# Diffusion and surface exchange from one crystal's changing colour

**Student:** I change the oxygen pressure around a crystal and watch its colour drift to a new value. You call this conductivity relaxation, but I measure light.

**Lecturer:** Both signals report the same average, once the premises are stated.

1. The crystal is a sheet, $-l\le x\le l$. Oxygen enters and leaves through the two large faces alone, and temperature is uniform.
2. At $t=0$ the gas is stepped. The oxygen concentration $c(x,t)$ starts at the uniform value $c_0$ and ends at $c_\infty\neq c_0$.
3. The step is small enough for linear laws: a constant chemical diffusion coefficient $D$, and an outward surface flux $k(c-c_\infty)$ with a constant exchange coefficient $k$.
4. The absorption coefficient is linear in the local $c$, with nonzero slope.
5. The beam runs along $x$, with fixed losses at the faces.

The absorbance $E=\ln(I_{\rm in}/I)$ is then a constant plus $\int_{-l}^{l}\alpha\,dx$. Everything constant cancels in the ratio

$$g(t)=\frac{E(t)-E(0)}{E(\infty)-E(0)}=\frac{1}{2l}\int_{-l}^{l}\frac{c(x,t)-c_0}{c_\infty-c_0}\,dx .$$

For an electrical current parallel to the faces, the slices conduct in parallel and their conductances add. If the local conductivity is also linear in $c$, the normalised conductance is this same $g$.

**Student:** Then I could normalise the transmitted intensity and skip the logarithm.

**Lecturer:** Try it. With $\Delta E=E(\infty)-E(0)$, the intensity is $I(t)=I(0)e^{-\Delta E\,g}$, so your ratio is

$$\frac{I(0)-I(t)}{I(0)-I(\infty)}=\frac{1-e^{-\Delta E\,g}}{1-e^{-\Delta E}} .$$

It tends to $g$ as $\Delta E\to0$. At finite $\Delta E$ it is a different function of time, so take the logarithm first.

## The boundary-value problem

**Student:** Fine. Where do $D$ and $k$ enter?

**Lecturer:** Through Fick's second law and the balance of flux at the surface. Define

$$u=\frac{c_\infty-c}{c_\infty-c_0},\qquad \xi=\frac{x}{l},\qquad \theta=\frac{Dt}{l^2},\qquad \mathrm{Bi}=\frac{lk}{D}.$$

At $x=l$ the balance reads $-D\,\partial c/\partial x=k(c-c_\infty)$. The problem becomes

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad u(\xi,0)=1,\qquad \frac{\partial u}{\partial\xi}\Big|_{1}=-\mathrm{Bi}\,u(1,\theta).$$

The equation, the initial state and the two faces are symmetric under $\xi\to-\xi$, and the solution is unique. Hence $u$ is even, its slope vanishes at $\xi=0$, and $g=1-\int_0^1u\,d\xi$.

**Student:** You will now separate variables and announce that the modes decay. Why can't one grow?

**Lecturer:** Put $u=X(\xi)T(\theta)$, so that $T'/T=X''/X=-\lambda$. Multiply $-X''=\lambda X$ by $X$ and integrate by parts:

$$\lambda\int_0^1X^2d\xi=\int_0^1X'^2d\xi+\mathrm{Bi}\,X(1)^2 .$$

The right side is positive. It could vanish only for a constant $X$ with $X(1)=0$, which is no mode. So $\lambda=\beta^2>0$, and evenness selects $X=\cos\beta\xi$. The surface condition gives $\beta\sin\beta=\mathrm{Bi}\cos\beta$. Here $\cos\beta$ cannot be zero, because $\sin\beta$ would then have to vanish too. Therefore

$$\beta_n\tan\beta_n=\mathrm{Bi}.$$

On each interval $(n-1)\pi<\beta<(n-\tfrac12)\pi$ the left side rises from 0 to infinity, so it holds one root. On the intervals between them the tangent is negative and there is none.

## The amplitudes

**Student:** These cosines don't have the usual Fourier wavenumbers. Are they still orthogonal?

**Lecturer:** Integrate by parts twice for two different modes:

$$(\beta_n^2-\beta_m^2)\int_0^1X_nX_m\,d\xi=\big[X_nX_m'-X_n'X_m\big]_0^1 .$$

At 0 both slopes vanish. At 1 the bracket is $-\mathrm{Bi}X_nX_m+\mathrm{Bi}X_nX_m=0$. So they are orthogonal, and the Sturm–Liouville theorem makes them complete. Two integrals are needed:

$$\int_0^1X_n\,d\xi=\frac{\sin\beta_n}{\beta_n},\qquad N_n=\int_0^1X_n^2\,d\xi=\frac12\left(1+\frac{\sin\beta_n\cos\beta_n}{\beta_n}\right).$$

From $\tan\beta_n=\mathrm{Bi}/\beta_n$ follow

$$\sin^2\beta_n=\frac{\mathrm{Bi}^2}{\beta_n^2+\mathrm{Bi}^2},\qquad \sin\beta_n\cos\beta_n=\frac{\mathrm{Bi}\,\beta_n}{\beta_n^2+\mathrm{Bi}^2},$$

and hence

$$N_n=\frac{\beta_n^2+\mathrm{Bi}^2+\mathrm{Bi}}{2(\beta_n^2+\mathrm{Bi}^2)} .$$

Expanding the initial value 1 gives mode $n$ the coefficient $\sin\beta_n/(\beta_nN_n)$. Averaging over the sheet supplies another factor $\sin\beta_n/\beta_n$. The result is

$$g(t)=1-\sum_{n=1}^{\infty}A_n\,e^{-\beta_n^2Dt/l^2},\qquad A_n=\frac{2\,\mathrm{Bi}^2}{\beta_n^2(\beta_n^2+\mathrm{Bi}^2+\mathrm{Bi})}.$$

**Student:** Does it start at zero?

**Lecturer:** Yes. Parseval's theorem for the function 1 says $\sum_n(\int_0^1X_n\,d\xi)^2/N_n=1$, which is $\sum_nA_n=1$. All $A_n$ are positive, a fact we shall use again.

## Thin and thick sheets

**Student:** I see two unknowns and a smooth curve. I'd fit both and go home.

**Lecturer:** First look at what the curve retains in the limits. Its slowest time is $\tau_1=l^2/(D\beta_1^2)$.

*Thin sheet, $\mathrm{Bi}\to0$.* The first root goes to zero, and $\beta_1^2/\mathrm{Bi}=\beta_1/\tan\beta_1\to1$. Thus

$$\tau_1\to\frac{l^2}{D\,\mathrm{Bi}}=\frac{l}{k}.$$

With $r=\beta_1^2/\mathrm{Bi}$ the amplitude is $A_1=2/[r(r+\mathrm{Bi}+1)]\to1$. The other amplitudes sum to $1-A_1$, so at every time

$$\left|g-(1-e^{-t/\tau_1})\right|\le1-A_1\to0 .$$

The whole curve becomes $1-e^{-kt/l}$, and $D$ has dropped out.

*Thick sheet, $\mathrm{Bi}\to\infty$.* Now $\beta_n\to(n-\tfrac12)\pi$ and $A_n\to2/\beta_n^2$. For $n\ge2$ the terms are bounded by $2/[(n-1)^2\pi^2]$, which is summable, so the limit may be taken term by term:

$$g\to1-\sum_{n=1}^\infty\frac{8}{(2n-1)^2\pi^2}\,e^{-(2n-1)^2\pi^2Dt/4l^2},\qquad \tau_1\to\frac{4l^2}{\pi^2D}.$$

Here $k$ has dropped out.

**Student:** So between the limits the time constant lies between $l/k$ and $4l^2/(\pi^2D)$.

**Lecturer:** No, it exceeds both. On $0<\beta<\pi/2$ we have $\tan\beta>\beta$, so $\beta_1^2<\mathrm{Bi}$ and $\tau_1>l/k$. Also $\beta_1<\pi/2$, so $\tau_1>4l^2/(\pi^2D)$. The two resistances to oxygen act in series.

## When both constants can be found

**Student:** Then I claim that $D$ and $k$ are identifiable only when $l$ equals $L_c=D/k$.

**Lecturer:** That is too strong. Note that $\mathrm{Bi}=l/L_c$, and consider late times. The terms beyond the first sum to at most $(1-A_1)e^{-\beta_2^2Dt/l^2}$. Since $\beta_2>\pi>2\beta_1$, they decay more than four times as fast as the first. A plot of $\ln(1-g)$ against $t$ therefore approaches a straight line with slope $-1/\tau_1$ and intercept $\ln A_1$. If $A_1$ fixes $\mathrm{Bi}$, then

$$D=\frac{l^2}{\tau_1\beta_1^2},\qquad k=\frac{\mathrm{Bi}\,D}{l}.$$

**Student:** "If". Two values of $\mathrm{Bi}$ might share one intercept.

**Lecturer:** Let us differentiate. Write $Q=\beta_1^2+\mathrm{Bi}^2+\mathrm{Bi}$. From $\mathrm{Bi}=\beta_1\tan\beta_1$,

$$\frac{d\,\mathrm{Bi}}{d\beta_1}=\tan\beta_1+\beta_1(1+\tan^2\beta_1)=\frac{Q}{\beta_1},\qquad \frac{d\beta_1^2}{d\ln\mathrm{Bi}}=\frac{2\,\mathrm{Bi}\,\beta_1^2}{Q}.$$

Since $\ln A_1=\ln2+2\ln\mathrm{Bi}-\ln\beta_1^2-\ln Q$,

$$\frac{d\ln A_1}{d\ln\mathrm{Bi}}=2-\frac{2\,\mathrm{Bi}}{Q}-\frac{1}{Q}\left(\frac{2\,\mathrm{Bi}\,\beta_1^2}{Q}+2\,\mathrm{Bi}^2+\mathrm{Bi}\right).$$

Collecting terms over $Q$ gives the sensitivity

$$S\equiv-\frac{dA_1}{d\ln\mathrm{Bi}}=\frac{A_1}{Q}\left[\mathrm{Bi}-\frac{2\beta_1^2(\beta_1^2+\mathrm{Bi}^2)}{Q}\right].$$

Multiply the bracket by $Q/[\beta_1^2(\beta_1^2+\mathrm{Bi}^2)]$, a positive factor, and use the expression for $\sin^2\beta_1$. The sign of $S$ is that of

$$\frac{\tan\beta_1}{\beta_1}+\left(\frac{\sin\beta_1}{\beta_1}\right)^2-2 ,$$

which is positive on $0<\beta_1<\pi/2$ by Wilker's inequality. So $A_1$ falls steadily from 1 to $8/\pi^2$, and each intercept belongs to one $\mathrm{Bi}$. With error-free data, both constants follow at any finite thickness.

**Student:** My data have errors.

**Lecturer:** Then $S$ decides. To first order, an intercept error $\delta A_1$ causes an error of size $\delta A_1/S$ in $\ln\mathrm{Bi}$. For $\mathrm{Bi}\to0$, $\beta_1^2/\mathrm{Bi}\to1$ and $Q/\mathrm{Bi}\to2$, so $S\to\tfrac12(1-1)=0$. For $\mathrm{Bi}\to\infty$, $Q/\mathrm{Bi}^2\to1$ and $S$ approaches $8/(\pi^2\mathrm{Bi})$, which also vanishes. Between the ends $S$ is positive, so it has a maximum. A numerical search puts it at $\mathrm{Bi}=$ 4.6, where $S=$ 0.060.

**Student:** So the best sheet isn't at $l=L_c$ at all, but a few times thicker?

**Lecturer:** For finding $\mathrm{Bi}$ from the intercept, with the same intercept error at every thickness, yes. Another way of fitting may shift the optimum, but it cannot rescue the limits. There the whole curve loses one constant, so at any fixed resolution a sufficiently small or large $l/L_c$ hides it. Hence choose $l$ of the order of $L_c$. The window has no sharp edge.

Your choice $l=L_c$ gives a sensitivity of 0.022, against 0.060 at the best thickness. The plot marks both on the curve of $S$ against $\mathrm{Bi}$, which needs no separate values of $D$, $k$ and $l$. The maximum is broad on this logarithmic scale, and $S$ falls towards zero for thin and thick sheets alike.

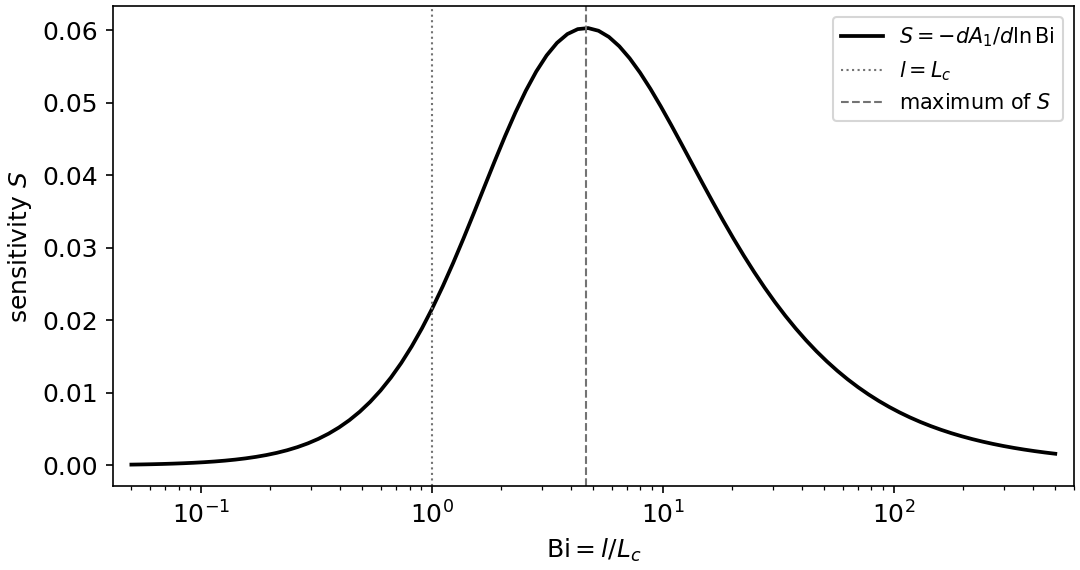

## A model crystal in numbers

**Student:** Show me one crystal.

**Lecturer:** Take a model sheet of Fe-doped SrTiO₃ with thickness $2l=$ 1 mm. I assume $D=$ 2 × 10⁻⁶ cm²/s, $k=$ 10⁻⁴ cm/s and a total absorbance change $\Delta E=$ 0.8. The results belong to this model.

The characteristic length is $L_c=$ 0.200 mm, so $\mathrm{Bi}=$ 2.50. The first root is $\beta_1=$ 1.142, giving $\tau_1=$ 958 s. The limiting formulas would give $l/k=$ 500 s and $4l^2/(\pi^2D)=$ 507 s, both shorter, as proved.

**Student:** And if I trust one limit anyway?

**Lecturer:** Reading $k$ as $l/\tau_1$ yields 5.22 × 10⁻⁵ cm/s. Reading $D$ as $4l^2/(\pi^2\tau_1)$ yields 1.06 × 10⁻⁶ cm²/s. Both are too small.

At $t=$ 600 s, three terms of the series give $g=$ 0.491. The omitted terms sum to less than 1 × 10⁻¹². The normalised intensity at that moment is 0.589, so skipping the logarithm would make the crystal look further along than it is.

Now vary the thickness and keep $D$ and $k$. The last column is the intercept error that shifts $\ln\mathrm{Bi}$ by 0.1, to first order.

| $2l$ (mm) | $\mathrm{Bi}$ | $\tau_1$ (s) | $A_1$ | allowed $\delta A_1$ |
|---|---|---|---|---|
| 0.100 | 0.250 | 54.2 | 0.9988 | 2.3 × 10⁻⁴ |
| 1 | 2.50 | 958 | 0.9529 | 0.0051 |
| 10.0 | 25.0 | 5.48 × 10⁴ | 0.8400 | 0.0027 |

**Student:** The middle crystal tolerates the largest error of the three.

**Lecturer:** Its half-thickness is 2.50 times $L_c$, and its curve carries both constants. The thin crystal demands the most precise intercept of the three, because its $S$ is the smallest.